\section*{Trench loss on the way to a target step height}

\textbf{Conventions.} An oxide surface has raised (up) areas covering a fraction $\rho$ of the plane, with $0<\rho<1$, and recessed (down) areas covering the rest. The step walls are vertical, so $\rho$ stays constant during polishing. The step height $h$ is the height of the up surface minus that of the down surface. It starts at $h_0$ and is to reach $h_f>0$. The thicknesses removed since the start, $U$ on up areas and $D$ on down areas, are counted positive, so that
\begin{equation}
h = h_0 - U + D .
\label{eq:geom}
\end{equation}
A dot denotes a time derivative, and $K$ is the removal rate of a flat, unpatterned film of the same oxide under the same mean pressure $P$ and sliding speed $v$.

\subsection*{Problem 1. Load balance and local rates}

The local removal rate follows Preston's law, $\text{rate}=k_p\,p\,v$, with the same $k_p$ and $v$ on both areas. The mean pressure $P$ is held constant. For $h>h_c$ the pad does not touch the down areas, where $h_c$ is the contact height of the given pad and layout. For $h\le h_c$ the pressure difference $p_u-p_d$ between up and down areas is proportional to $h$, and both pressures are continuous at $h_c$. Find the load balance in terms of $U$ and $D$, and the two removal rates.

\textbf{Solution.} The force per unit of total area is shared between the two areas:
\begin{equation}
\rho\,p_u+(1-\rho)\,p_d=P .
\end{equation}
Multiplication by $k_p v$, with $K=k_pPv$, gives the balance of rates, and integration from the start gives the balance of removals:
\begin{equation}
\rho\,\dot U+(1-\rho)\,\dot D=K,
\qquad
\rho\,U+(1-\rho)\,D=Kt .
\label{eq:balance}
\end{equation}
For $h>h_c$ we have $p_d=0$, hence $p_u=P/\rho$ and
\begin{equation}
\dot U=\frac{K}{\rho},\qquad \dot D=0 .
\label{eq:above}
\end{equation}
For $h\le h_c$, continuity requires $p_u-p_d=P/\rho$ at $h=h_c$. Proportionality then gives $p_u-p_d=Ph/(\rho h_c)$. The force balance can be written $p_d=P-\rho(p_u-p_d)$, so $p_d=P(1-h/h_c)$, and the rates are
\begin{equation}
\dot D=K\left(1-\frac{h}{h_c}\right),\qquad
\dot U=K\left(1+\frac{1-\rho}{\rho}\,\frac{h}{h_c}\right).
\label{eq:below}
\end{equation}

\subsection*{Problem 2. Decay of the step}

Let $h_0>h_c$ and $h_f\le h_c$. Find $h(t)$ and the time $t_f$ at which the step equals $h_f$.

\textbf{Solution.} By (\ref{eq:geom}), $\dot h=\dot D-\dot U$. Above contact, (\ref{eq:above}) gives a linear decay,
\begin{equation}
h=h_0-\frac{Kt}{\rho},\qquad 0\le t\le t_c,\qquad
t_c=\frac{\rho\,(h_0-h_c)}{K},
\end{equation}
where $t_c$ is the time at which $h=h_c$. From then on, (\ref{eq:below}) gives
\begin{equation}
\dot h=-K\,\frac{h}{h_c}\left(1+\frac{1-\rho}{\rho}\right)=-\frac{K}{\rho h_c}\,h ,
\end{equation}
which is solved by an exponential:
\begin{equation}
h=h_c\,e^{-(t-t_c)/\tau},\qquad \tau=\frac{\rho h_c}{K},\qquad t\ge t_c .
\label{eq:exp}
\end{equation}
Both branches have the slope $-K/\rho$ at $t_c$. Setting $h=h_f$ in (\ref{eq:exp}) yields $t_f-t_c=\tau\ln(h_c/h_f)$, and therefore
\begin{equation}
t_f=\frac{\rho}{K}\left[h_0-h_c+h_c\ln\frac{h_c}{h_f}\right].
\label{eq:tf}
\end{equation}

\subsection*{Problem 3. Trench loss by integration}

Find the down-area removal $D$ at the time $t_f$.

\textbf{Solution.} Nothing is removed from the down areas before $t_c$. With $s=t-t_c$, equations (\ref{eq:below}) and (\ref{eq:exp}) give
\begin{equation}
D=K\int_0^{\tau\ln(h_c/h_f)}\left(1-e^{-s/\tau}\right)ds
=K\tau\ln\frac{h_c}{h_f}-K\tau\left(1-\frac{h_f}{h_c}\right).
\end{equation}
Since $K\tau=\rho h_c$,
\begin{equation}
\boxed{\,D=\rho\left[h_c\ln\frac{h_c}{h_f}-h_c+h_f\right]\,}
\qquad (h_f\le h_c\le h_0).
\label{eq:D}
\end{equation}
The rate $K$ has cancelled: a faster process under the same $\rho$ and $h_c$ reaches the target sooner, with the same trench loss.

\subsection*{Problem 4. Check by the load balance, and the role of the initial step}

Recover (\ref{eq:D}) without integrating the down-area rate. Then state how $D$, $U$ and $t_f$ respond when $h_0$ is raised by $\Delta$, and find $D$ for a step that starts below contact, $h_f\le h_0\le h_c$.

\textbf{Solution.} At the target, (\ref{eq:geom}) reads $U=D+h_0-h_f$. Insertion into (\ref{eq:balance}) gives
\begin{equation}
D=Kt_f-\rho\,(h_0-h_f).
\label{eq:Dbal}
\end{equation}
With $t_f$ from (\ref{eq:tf}), the terms $\rho h_0$ cancel and (\ref{eq:D}) follows.

For $h_0\ge h_c$, raising the initial step by $\Delta$ leaves $D$ unchanged, raises $U$ by $\Delta$ and lengthens the polish by $\rho\Delta/K$. The added time falls in the stage in which the pad does not touch the trench.

For a start below contact, the exponential law begins at $h_0$, so $Kt_f=\rho h_c\ln(h_0/h_f)$. Equation (\ref{eq:Dbal}) then gives
\begin{equation}
D=\rho\left[h_c\ln\frac{h_0}{h_f}-h_0+h_f\right]\qquad (h_f\le h_0\le h_c),
\end{equation}
which does depend on $h_0$ and joins (\ref{eq:D}) at $h_0=h_c$.

\subsection*{Problem 5. Price of a smaller step, and the inverse problem}

For $h_0\ge h_c$, find the extra trench loss per unit of further step reduction. Then find the step reached when the trench loss equals a budget $B\ge 0$.

\textbf{Solution.} Differentiation of (\ref{eq:D}) gives
\begin{equation}
-\frac{dD}{dh_f}=\rho\left(\frac{h_c}{h_f}-1\right).
\label{eq:marg}
\end{equation}
This price is zero at $h_f=h_c$ and increases as $h_f$ decreases. The logarithm in (\ref{eq:D}) makes $D$ grow without bound as $h_f\to0$, so no finite trench loss removes the step completely in this model.

For the inverse problem, put $x=h_f/h_c$ and $\beta=B/(\rho h_c)$. Equation (\ref{eq:D}) becomes
\begin{equation}
x-\ln x-1=\beta
\quad\Longrightarrow\quad
(-x)\,e^{-x}=-e^{-(1+\beta)} .
\end{equation}
On $0<x\le1$ the left side of the first equation falls monotonically from infinity to zero, so there is one solution. Because $-x\ge-1$, it lies on the principal branch $W_0$ of the Lambert function, defined by $We^{W}=z$:
\begin{equation}
h_f=-h_c\,W_0\!\left(-e^{-1-B/(\rho h_c)}\right).
\label{eq:inverse}
\end{equation}

\subsection*{Problem 6. Interlayer oxide with a residual step of 10 nm}

An interlayer oxide covers metal lines of height $h_0=500$ nm. It was deposited with equal thickness $T$ on line tops and trench floors, so its initial step is also $h_0$. The up-area fraction of the oxide surface is $\rho=0.4$. The model uses an assumed contact height $h_c=100$ nm and an assumed flat-film rate $K=3$ nm/s. The target is $h_f=10$ nm.

(a) Find the trench loss and its price per further nanometre of step reduction at the target.
(b) Find the polishing time and the up-area removal, and check the load balance.
(c) Repeat for lines of height 700 nm with the same $\rho$, $h_c$ and $K$.
(d) Find $T$ if 600 nm of oxide must remain on the lines of part (b).
(e) Find the step reached if the trench loss is limited to 40 nm.

\textbf{Solution.} Here $h_f<h_c<h_0$, so (\ref{eq:D}) applies.

(a) The trench loss is
\begin{equation}
D=0.4\left[100\,\ln\frac{100}{10}-100+10\right]\mathrm{nm}
=56.1\ \mathrm{nm}.
\end{equation}
By (\ref{eq:marg}), the price at the target is 3.60 nm of trench oxide per nanometre of step.

(b) Equation (\ref{eq:tf}) gives $t_f=84.0$ s, and (\ref{eq:geom}) gives
\begin{equation}
U=h_0-h_f+D=546.1\ \mathrm{nm}.
\end{equation}
The balance (\ref{eq:balance}) is met: $\rho U+(1-\rho)D=252.1$ nm, and $Kt_f=252.1$ nm.

(c) The trench loss remains 56.1 nm. The time rises by $\rho\Delta/K=26.7$ s to 111 s, and the up-area removal rises by $\Delta=200$ nm.

(d) The deposit must supply the oxide left on the lines and the oxide removed from them:
\begin{equation}
T=600\ \mathrm{nm}+U=1146\ \mathrm{nm}.
\end{equation}
The trenches then retain $T-D=1090$ nm. The oxide surface over the lines lies 1100 nm above the trench floor, and the difference of the two heights is the required 10 nm.

(e) With $B=40$ nm, (\ref{eq:inverse}) gives a step of 15.9 nm. This exceeds the target, so the limit of 40 nm is incompatible with a residual step of 10 nm for these parameters. The target requires the full trench loss of 56.1 nm.

The trench loss climbs ever more steeply as the target step is lowered, as the plot of $D$ against $h_f$ shows for $\rho=0.4$, $h_c=100$ nm and any start at or above contact. The curve meets the limit of 40 nm at a step of 15.9 nm and lies above the limit at the required 10 nm.

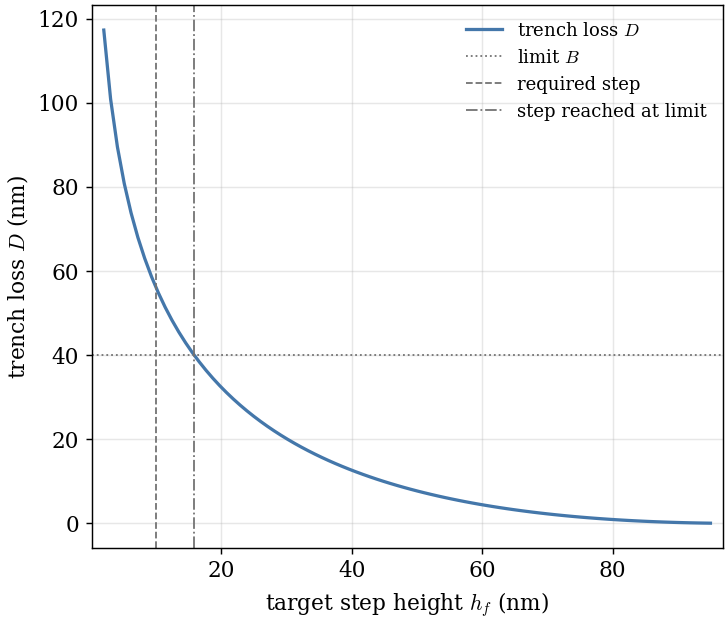

